# Energy slopes and analytic gradients

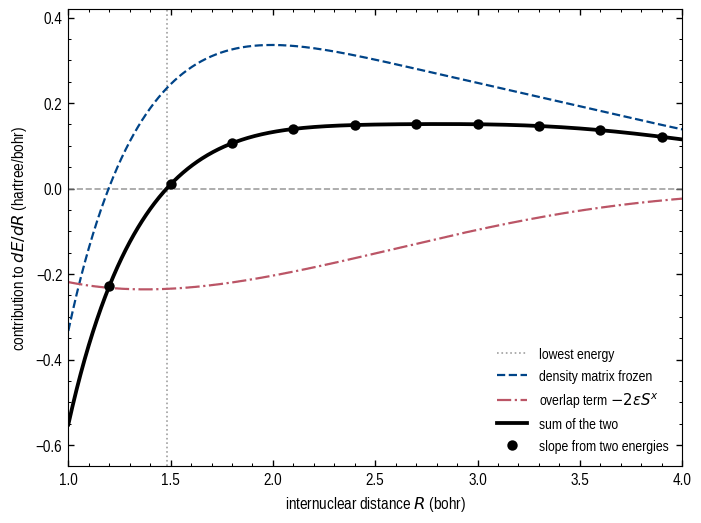

The slope of a molecule's energy curve can be obtained in two ways. One is to calculate the energy at two neighbouring bond lengths and divide the difference by the step. The other, the **analytic gradient**, uses the orbitals at a single bond length and adds up the derivatives of the terms in the energy. The figure compares the two for H₂ in restricted Hartree–Fock theory, with one Gaussian function on each atom. The black points come from pairs of energies, the solid black curve from the analytic gradient. A positive slope means that the atoms are pulled together, a negative one that they are pushed apart.

## The two parts of the gradient

The blue dashed curve is the slope obtained when the orbital coefficients are held fixed while the nuclei, and the basis functions attached to them, move. It includes the changes in kinetic energy, in electron–nucleus attraction and in both kinds of repulsion.

Follow this curve to its zero crossing, then look straight down. The black point there lies far below zero, on the red dash-dotted curve. At this distance the fixed-coefficient part contributes nothing, and the whole slope found from the energies is supplied by the overlap term. A geometry search using the blue curve alone would stop here, and its bond would be too short by the horizontal gap to the dotted line, which marks the energy minimum of the model.

At the dotted line itself, neither part is zero. Equilibrium is the distance at which they cancel.

## What the overlap term counts

When the atoms move apart, their basis functions overlap less. With fixed coefficients, the squared norm of the occupied orbital would then fall below one, as if some electronic charge had been lost. The coefficients must grow to restore it. Charge returned to an orbital changes the energy, to first order, by the orbital energy $\varepsilon$ per electron. For two electrons the contribution is

$$-2\varepsilon S^x,$$

where $S^x$ is the rate at which the squared norm would change with $R$ if the coefficients were fixed. Here both $\varepsilon$ and $S^x$ are negative, so the term is negative throughout the figure.

This makes it possible to read an orbital energy from a graph of slopes. For two Gaussians of exponent $\alpha$, the overlap is $S=e^{-\alpha R^2/2}$, and the bonding orbital has

$$S^x=\frac{-\alpha R\,S}{1+S}.$$

With $\alpha=0.4166$ bohr⁻² and $R=1.48$ bohr, $S=0.634$ and $S^x=-0.239$ bohr⁻¹. The two electrons together would therefore lose charge at a rate of 0.478 electron per bohr. Dividing the height of the red curve at the dotted line by this rate gives $\varepsilon$, which comes out close to $-0.5$ hartree. Within Hartree–Fock theory, $-\varepsilon$ is also the energy needed to remove one electron if the remaining orbital does not relax. The same quantity thus enters both an ionisation energy and the force on a nucleus.

## Larger molecules

In this small basis, symmetry fixes the shape of the bonding orbital, and only its normalisation changes with distance. In larger molecules the occupied orbitals also mix with empty ones as the nuclei move. For converged orbitals this mixing does not alter the energy to first order, so the gradient needs only the fixed-coefficient part and a sum of overlap terms over the occupied orbitals. One converged calculation then gives the slope along every nuclear coordinate, whereas the method of energy differences needs further calculations for each coordinate.

Agreement between points and curve shows that the derivative is right for the model energy; it does not test the model. Restricted Hartree–Fock theory keeps both electrons in one shared orbital and gives separated hydrogen atoms too high an energy, so the strong pull remaining at the right-hand edge should not be taken as that of real H₂.